# How does the O₂ B band get its magnetic-dipole rate, and where does the Franck–Condon factor enter?

**Question.** I want the spontaneous emission rate of molecular oxygen in the B band, for O₂ used as a process gas in a plasma chamber. The band joins $b\,^1\Sigma_g^+$, $v'=1$ to $X\,^3\Sigma_g^-$, $v''=0$. The spin changes, and both electronic states are gerade, so neither a spin-conserving operator nor the electric dipole connects them. I understand that spin–orbit coupling mixes some $X$ into $b$, with a coefficient like $c=\zeta/(E_b-E_X)$, and that the transition then borrows the spin magnetic moment within $X$.

Where do the factors of 2 come from? Which energy belongs in the denominator once the molecule vibrates? And is the band rate simply a Franck–Condon factor times something that grows as $\omega^3$?

---

**Answer.** The band rate is a Franck–Condon factor times something that grows as $\omega$, because the mixing coefficient carries its own factor $1/\omega$. The eight problems below build this up, each followed by its solution.

**Model and conventions.** The model of O₂ has two electrons in a doubly degenerate $\pi_g^*$ shell. Its orbitals $\pi_+$ and $\pi_-$ have $l_z=+\hbar$ and $-\hbar$ along the molecular axis $z$. All electronic states used here are built from this shell. Rotation is left out. The quantum number $\Omega$ is the projection of the total electronic angular momentum on the axis, in units of $\hbar$. The speed of light is $c_0$, since $c$ is the mixing coefficient. SI units are used, and wavenumbers stand for energies divided by $hc_0$. The magnetic moment operator is

$$\mathbf m=-\frac{\mu_B}{\hbar}(\mathbf L+g\mathbf S),\qquad g=2 .$$

Within the shell the spin–orbit operator is

$$H_{SO}=\frac{\zeta}{\hbar^2}\sum_{i=1}^{2} l_{z,i}\,s_{z,i},$$

where $\zeta$ is an energy. The terms with $l_x$ and $l_y$ change an electron's axial angular momentum by one unit, so they lead out of the shell and have no matrix elements within it.

## Problem 1: which states does spin–orbit coupling join?

Write $b$ and the three components of $X$ as Slater determinants, and find how $H_{SO}$ acts on them.

**Solution.** Put one electron in each orbital. With opposite spins there are two determinants,

$$D_1=|\pi_+\alpha\;\pi_-\beta|,\qquad D_2=|\pi_+\beta\;\pi_-\alpha| .$$

Their sum has the symmetric spin function and their difference has the antisymmetric one:

$$|X_0\rangle=\frac{D_1+D_2}{\sqrt2},\qquad |b\rangle=\frac{D_1-D_2}{\sqrt2}.$$

Equal spins give the other two triplet components,

$$|X_{+1}\rangle=|\pi_+\alpha\;\pi_-\alpha|,\qquad |X_{-1}\rangle=|\pi_+\beta\;\pi_-\beta| .$$

Each determinant is an eigenfunction of $H_{SO}$. For $D_1$ the eigenvalue is

$$\zeta\left[(+1)\left(+\tfrac12\right)+(-1)\left(-\tfrac12\right)\right]=\zeta ,$$

and for $D_2$ both spins are reversed, which gives $-\zeta$. Hence

$$H_{SO}|b\rangle=\frac{\zeta D_1+\zeta D_2}{\sqrt2}=\zeta\,|X_0\rangle .$$

The coupling element is therefore $\langle X_0|H_{SO}|b\rangle=\zeta$, without a further factor. For $X_{\pm1}$ the two electrons contribute $\pm\tfrac12\zeta$ and $\mp\tfrac12\zeta$, so $H_{SO}|X_{\pm1}\rangle=0$. These two components stay unmixed.

## Problem 2: how much triplet does $b$ acquire?

Hold the nuclei fixed, and let $E_b>E_X$ be the energies without spin–orbit coupling. Find the perturbed states to first order in $\zeta$.

**Solution.** Try $|b'\rangle=|b\rangle+c|X_0\rangle$. Acting with the full Hamiltonian gives

$$H|b'\rangle=(E_b+c\zeta)|b\rangle+(\zeta+cE_X)|X_0\rangle .$$

The product $c\zeta$ is of second order and is dropped. The state is then an eigenstate with energy $E_b$ if $\zeta+cE_X=cE_b$, so

$$c=\frac{\zeta}{E_b-E_X}.$$

Orthogonality fixes the partner state to this order, $|X_0'\rangle=|X_0\rangle-c|b\rangle$. The premise is $\zeta\ll E_b-E_X$.

Mixing does not open an electric-dipole path within this model. Every state of the shell is a product of two gerade orbitals and is itself gerade, while the electric dipole operator is odd under inversion.

## Problem 3: what magnetic moment is borrowed?

Find the transition moments from $b'$ to $X_{+1}$, $X_{-1}$ and $X_0'$.

**Solution.** The orbital part drops out first. Each of the states involved has one electron in $\pi_+$ and one in $\pi_-$, so $L_z$ gives zero. The components $L_x$ and $L_y$ lead out of the shell.

The spin part gives zero on the singlet, $\mathbf S|b\rangle=0$. What remains is the admixed triplet:

$$\langle X_{\pm1}|\mathbf m|b'\rangle=-\frac{g\mu_B c}{\hbar}\langle X_{\pm1}|\mathbf S|X_0\rangle .$$

For spin 1 the ladder operators obey $S_\pm|X_0\rangle=\sqrt2\,\hbar|X_{\pm1}\rangle$. With $S_x=(S_++S_-)/2$ and $S_y=(S_+-S_-)/2i$,

$$\langle X_{\pm1}|S_x|X_0\rangle=\frac{\hbar}{\sqrt2},\qquad \langle X_{\pm1}|S_y|X_0\rangle=\mp\frac{i\hbar}{\sqrt2},\qquad \langle X_{\pm1}|S_z|X_0\rangle=0 .$$

The squared length of the moment to one component is

$$|\mathbf m_{\pm1}|^2=(g\mu_Bc)^2\left(\tfrac12+\tfrac12\right)=(g\mu_Bc)^2 .$$

There are two final components, and their rates add. The sum that enters the total rate is

$$|m|^2=|\mathbf m_{+1}|^2+|\mathbf m_{-1}|^2=2(g\mu_Bc)^2 .$$

So the factor 2 counts final states. The two Cartesian components of each moment have already been combined in the bracket above.

The $\Omega=0$ component stays dark. The operators $S_x$ and $S_y$ change the spin projection by one unit, and $S_z|X_0\rangle=0$. Therefore $\langle X_0'|\mathbf m|b'\rangle=0$.

## Problem 4: how fast does a magnetic dipole radiate?

Derive the spontaneous emission rate in vacuum for a transition moment $\mathbf m$ and angular frequency $\omega$. The field is taken as uniform over the molecule, and no photon is present at the start.

**Solution.** Quantise the field in a volume $V$. The vacuum energy of one mode is $\hbar\omega/2$, half of it magnetic, so

$$\frac{V\langle B^2\rangle}{2\mu_0}=\frac{\hbar\omega}{4}\quad\Rightarrow\quad \langle B^2\rangle=\frac{\mu_0\hbar\omega}{2V}.$$

This is also the squared amplitude for creating one photon in the mode.

The interaction is $-\mathbf m\cdot\mathbf B$. For a propagation direction $\hat{\mathbf k}$, the two polarisations have magnetic fields perpendicular to $\hat{\mathbf k}$. Summing over them gives $|\mathbf m|^2-|\hat{\mathbf k}\cdot\mathbf m|^2$. The average of $\hat k_i\hat k_j$ over all directions is $\delta_{ij}/3$, so the integral over solid angle is

$$4\pi\left(1-\tfrac13\right)|\mathbf m|^2=\frac{8\pi}{3}|\mathbf m|^2 .$$

This holds for real and complex $\mathbf m$, whatever its direction.

The number of modes per energy, per solid angle and per polarisation is $V\omega^2/(8\pi^3\hbar c_0^3)$. Fermi's golden rule then gives

$$A=\frac{2\pi}{\hbar}\cdot\frac{V\omega^2}{8\pi^3\hbar c_0^3}\cdot\frac{\mu_0\hbar\omega}{2V}\cdot\frac{8\pi}{3}|\mathbf m|^2=\frac{\mu_0\,\omega^3|\mathbf m|^2}{3\pi\hbar c_0^3}.$$

The volume cancels, as it must. For several final states of the same energy, $|\mathbf m|^2$ is replaced by the sum over those states.

## Problem 5: what is the rate with the nuclei held fixed?

Combine the previous results, and evaluate them for an assumed coupling $\zeta/hc_0$ of 175 cm⁻¹ and an assumed energy gap $(E_b-E_X)/hc_0$ of 13000 cm⁻¹.

**Solution.** Problems 3 and 4 give

$$A_{\rm el}=\frac{\mu_0\omega^3}{3\pi\hbar c_0^3}\,2(g\mu_Bc)^2,\qquad c=\frac{\zeta}{E_b-E_X},\qquad \hbar\omega=E_b-E_X .$$

The numbers follow in three steps:

- The mixing coefficient is $c=$ 0.0135.
- The summed moment is $|m|=\sqrt2\,g\mu_Bc=$ 0.0381 $\mu_B$.
- The rate is $A_{\rm el}=$ 0.0859 s⁻¹, so $1/A_{\rm el}=$ 11.6 s.

These are results of the model, since both energies are assumed.

The frequency appears twice in the formula, openly as $\omega^3$ and again inside $c$. Putting $c=\zeta/\hbar\omega$ gives

$$A_{\rm el}=\frac{2\mu_0g^2\mu_B^2\zeta^2}{3\pi\hbar^3c_0^3}\,\omega .$$

At fixed $\zeta$ the rate is linear in $\omega$. The next problem shows that this form carries over to each vibrational band.

## Problem 6: which energy belongs in the denominator of a vibrational band?

Let the nuclei vibrate. Assume that $\zeta$ does not depend on the bond length and that the three components of $X$ share one potential curve. Find the moment for $b,v'\to X_{\pm1},v''$ to first order in $\zeta$.

**Solution.** The coupling now joins $|b,v'\rangle$ to every vibrational level $v$ of $X_0$. Since $\zeta$ is a constant, the matrix element is $\zeta\langle v|v'\rangle$, where the bracket is the overlap of the two vibrational functions. The perturbed upper state is

$$|b,v'\rangle'=|b,v'\rangle+\sum_v\frac{\zeta\,\langle v|v'\rangle}{E_{b,v'}-E_{X,v}}\,|X_0,v\rangle .$$

The premise is that each coupling is small against its own energy denominator.

Next apply the spin operator. It does not act on the bond length, and $X_0$ and $X_{\pm1}$ have the same vibrational functions. It therefore takes $|X_0,v\rangle$ to $|X_{\pm1},v\rangle$ with the same $v$. A given final level $v''$ picks one term out of the sum:

$$c_{v'v''}=\frac{\zeta\,\langle v''|v'\rangle}{E_{b,v'}-E_{X,v''}}=\frac{\zeta\,\langle v''|v'\rangle}{\hbar\omega_{v'v''}} .$$

The denominator is the photon energy of that band. It is neither the electronic gap nor the energy of some other band.

With the Franck–Condon factor $q_{v'v''}=|\langle v''|v'\rangle|^2$, the summed squared moment is

$$|m_{v'v''}|^2=\frac{2g^2\mu_B^2\zeta^2}{(\hbar\omega_{v'v''})^2}\,q_{v'v''},$$

and the rate from Problem 4 becomes

$$\boxed{A_{v'v''}=\frac{2\mu_0g^2\mu_B^2\zeta^2}{3\pi\hbar^3c_0^3}\;\omega_{v'v''}\;q_{v'v''}}$$

Let the gap of Problem 5 now be the energy of the 0–0 band. Then

$$A_{v'v''}=A_{\rm el}\;\frac{\omega_{v'v''}}{\omega_{00}}\;q_{v'v''} .$$

## Problem 7: what is the Franck–Condon factor of the 1–0 band?

Treat both potential curves as harmonic, with angular frequencies $\omega_X$ and $\omega_b$, reduced mass $\mu$ and minima a distance $d$ apart. Find $q_{10}$.

**Solution.** Let $x$ be the bond length measured from the minimum of $X$, and define

$$\alpha_X=\frac{\mu\omega_X}{\hbar},\qquad \alpha_b=\frac{\mu\omega_b}{\hbar}.$$

The two vibrational functions are

$$\psi_0=\left(\frac{\alpha_X}{\pi}\right)^{1/4}e^{-\alpha_Xx^2/2},\qquad \phi_1=\left(\frac{\alpha_b}{\pi}\right)^{1/4}\sqrt{2\alpha_b}\,(x-d)\,e^{-\alpha_b(x-d)^2/2}.$$

Completing the square in the product of the exponentials gives one Gaussian,

$$\exp\left[-\frac{\alpha_X+\alpha_b}{2}(x-\bar x)^2-\frac{\alpha_X\alpha_b\,d^2}{2(\alpha_X+\alpha_b)}\right],\qquad \bar x=\frac{\alpha_b\,d}{\alpha_X+\alpha_b}.$$

First take the overlap of the two lowest functions, which lacks the factor $\sqrt{2\alpha_b}(x-d)$. Its square is

$$q_{00}=\frac{2\sqrt{\alpha_X\alpha_b}}{\alpha_X+\alpha_b}\exp\left(-\frac{\alpha_X\alpha_b\,d^2}{\alpha_X+\alpha_b}\right).$$

For the 1–0 overlap, the Gaussian average of $x-d$ is $\bar x-d=-\alpha_Xd/(\alpha_X+\alpha_b)$. This multiplies the 0–0 overlap together with $\sqrt{2\alpha_b}$. Squaring gives

$$q_{10}=\frac{2\alpha_b\alpha_X^2d^2}{(\alpha_X+\alpha_b)^2}\;q_{00}.$$

Two limits serve as checks. For $d=0$ the factor vanishes, because $\psi_0$ is even and $\phi_1$ is odd about the common minimum. For equal frequencies, $\alpha_X=\alpha_b=\alpha$, it reduces to $q_{10}=Se^{-S}$ with $S=\alpha d^2/2$.

## Problem 8: what is the rate of the O₂ B band?

Apply the results to $b,v'=1\to X,v''=0$. Keep the two energies of Problem 5, with the gap read as the 0–0 band energy. Further model parameters are:

| Quantity | Value | Status |
|---|---|---|
| Mass of each O atom | 16 amu | given |
| Vibrational wavenumber of $X$ | 1550 cm⁻¹ | assumed |
| Vibrational wavenumber of $b$ | 1400 cm⁻¹ | assumed |
| Shift $d$ of the minimum | 0.02 Å | assumed |

Then find the B-band photon output of a plasma with an assumed density of 10¹⁰ cm⁻³ molecules in $b,v'=1$.

**Solution.**

*Band energy.* The upper level lies one vibrational quantum of $b$ above the 0–0 position, so the B band has a wavenumber of 1.44 × 10⁴ cm⁻¹, or a vacuum wavelength of 694 nm.

*Franck–Condon factor.* The reduced mass is half the atomic mass. The formulas of Problem 7 give $q_{00}=$ 0.931 and $q_{10}=$ 0.0683.

*Validity of first order.* The level of $X_0$ nearest to $b,v'=1$ is $v=9$, which lies 450 cm⁻¹ below it. The ratio of the coupling $\zeta|\langle 9|1\rangle|$ to this gap is 3.9 × 10⁻⁵, so the close approach of this level does not upset the expansion.

*Rate.* The boxed formula gives

$A_{10}=$ 0.00650 s⁻¹ for the B band.

For comparison, the 0–0 band has $A_{00}=$ 0.0800 s⁻¹. The ratio of the two is

$$\frac{A_{10}}{A_{00}}=\frac{q_{10}}{q_{00}}\,\frac{\omega_{10}}{\omega_{00}},$$

which equals 0.0813. The B band is the weaker of the two because its smaller Franck–Condon factor outweighs its larger frequency.

*The cost of freezing $c$.* Suppose one kept $c=\zeta/\hbar\omega_{00}$ from the 0–0 band and multiplied by $q_{10}$ and $\omega_{10}^3$. The result would exceed the rate above by

$$\left(\frac{\omega_{10}}{\omega_{00}}\right)^2,$$

which is a factor of 1.23. The excess arises because the mixing that feeds the B band has the larger denominator $\hbar\omega_{10}$.

The plot below shows both band rates, and the B-band rate with frozen $c$, against the shift $d$, with the coupling held at 175 cm⁻¹, the 0–0 energy at 13000 cm⁻¹ and the vibrational wavenumbers at 1550 cm⁻¹ for $X$ and 1400 cm⁻¹ for $b$. The B band is absent at $d=0$, grows at the expense of the 0–0 band and overtakes it at a shift well above the 0.02 Å used here. Freezing $c$ raises the B-band curve by the same factor at every nonzero shift.

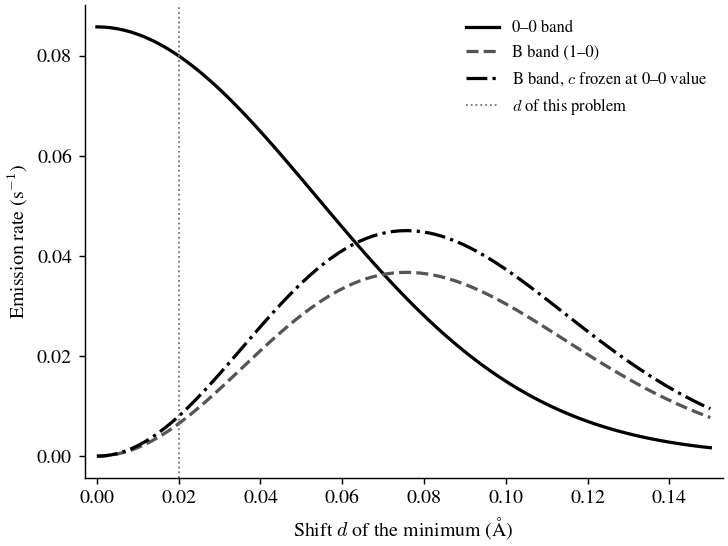

*Photon output.* Each molecule in $b,v'=1$ emits B-band photons at the rate $A_{10}$. The plasma therefore emits 6.50 × 10⁷ photons per cm³ and second in this band.